# Which screening formula, at which doping?

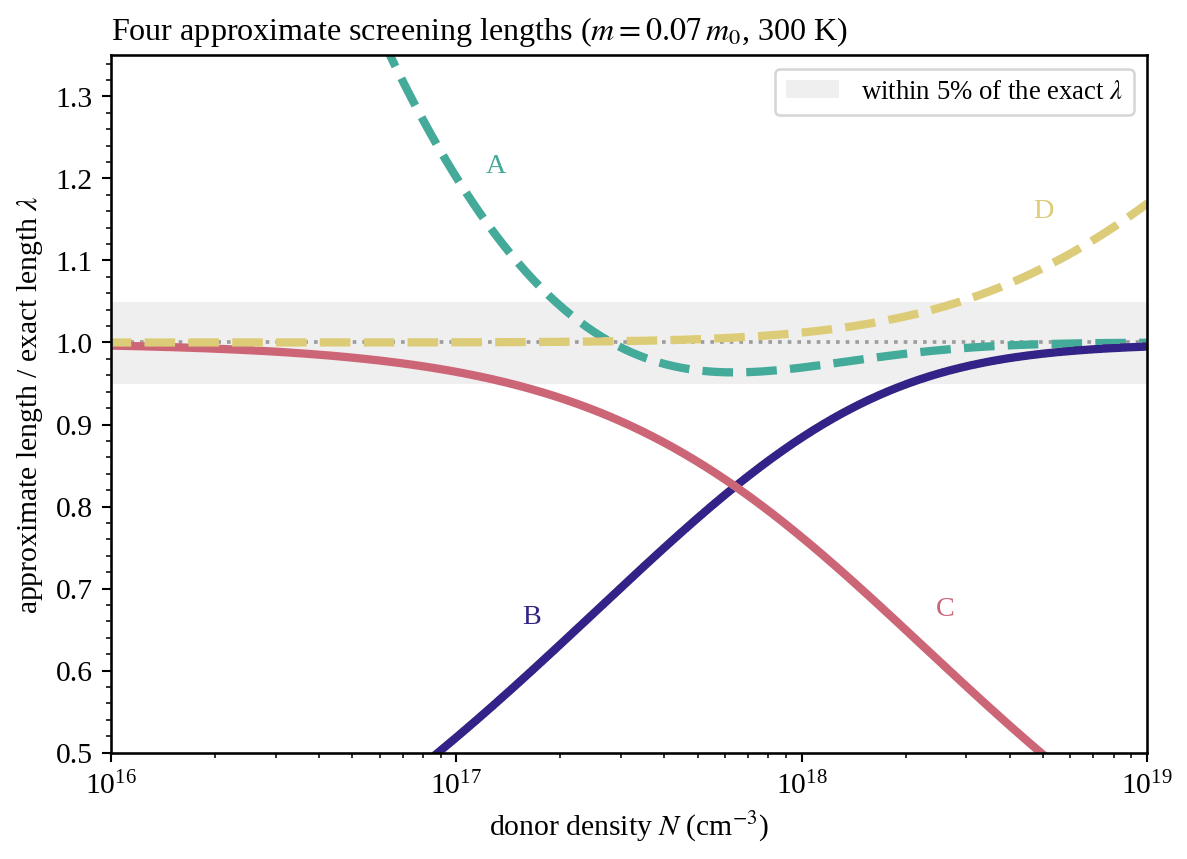

Screening length is the depth over which mobile electrons in a doped semiconductor smother a small electrical disturbance. Every curve here is a shortcut formula divided by the full result for one parabolic band with fully ionized donors. Height 1 is perfect, and the grey strip is what I'll call good enough: 5% either way.

Start with the solid curves, the two textbook formulas. C, in salmon, is Debye's, for a dilute classical gas:

$$\lambda_D^2=\frac{\varepsilon k_BT}{q^2N}$$

Here $\varepsilon$ is the permittivity, $k_BT$ the thermal energy, $q$ the elementary charge and $N$ the donor density. B, in dark blue, is Thomas–Fermi, for a gas at zero temperature. It replaces $k_BT$ by two thirds of the Fermi energy.

Follow C to the right. It drops out of the strip near $1.4\times10^{17}$ cm⁻³. B climbs in only near $2\times10^{18}$. Between them lies more than a decade of doping where neither will do. Find the point where they cross and read its height: that is the best that choosing between them can give you there. Averaging won't help, because both curves lie below 1.

Debye comes out short because it lets every electron respond. In a crowded band, the exclusion principle holds back electrons whose neighbouring states are already full. Fewer can respond, so the disturbance reaches deeper.

## One extra term closes the gap

Now the yellow dashed curve, D. It is Debye with the first correction for that crowding:

$$\lambda^2\approx\lambda_D^2\left(1+\frac{N}{\sqrt8\,N_c}\right)$$

$N_c$ is the effective density of states of the band, here $4.65\times10^{17}$ cm⁻³. Watch where D leaves the strip at the top, and compare that with where B came in from below. D leaves later, so the two ranges overlap. Here is the recipe:

- **From $10^{16}$ to $2.5\times10^{18}$ cm⁻³:** use D.
- **From there to $10^{19}$ cm⁻³:** use B, plain Thomas–Fermi.

You stay inside the strip all the way across, without a single Fermi integral.

Why does D eventually turn upward? Multiply out the bracket. Since $\lambda_D^2$ goes as $1/N$, the density cancels in the second term. The correction adds a fixed area to $\lambda^2$: for a relative permittivity of 13, about $(3.8\ \text{nm})^2$. So D can never predict a length below 3.8 nm, however hard you dope. The full result has reached 3.4 nm at the right edge. D has hit a floor that the electrons don't have.

The teal dashed curve, A, is Thomas–Fermi with its first thermal correction. It's inside the strip from about $2\times10^{17}$ upward, which is a remarkable reach for a low-temperature expansion. Go to the place where it cuts the dotted line, then straight down to B. Square B's height there and you get roughly one half. The correction has therefore doubled $\lambda^2$: the "small" term is as large as the one it corrects. The agreement at that point is a crossing, not convergence. Move left to $10^{17}$ and read what it costs you.

## Taking the ranges to your own material

Permittivity cancels in these ratios. What remains depends only on $N/N_c$, so the horizontal axis can be rescaled. Debye is good to 5% up to $N\approx0.3\,N_c$, and the switch from D to B sits near $5.4\,N_c$. As $N_c$ grows with mass and temperature as $(mT)^{3/2}$, cooling this same band to 77 K multiplies every density limit by 0.13. Debye's limit falls to about $1.8\times10^{16}$ cm⁻³, provided the donors stay ionized.

The 5% is an error relative to this model, and at the heavy-doping end the model itself needs care. In a GaAs-like material at $10^{19}$ cm⁻³, the band's departure from a parabola and a higher valley together bring the length down from 3.4 to about 2.9 nm. That shift is three times the error we have been allowing, so there the band structure deserves your effort before the choice of formula does.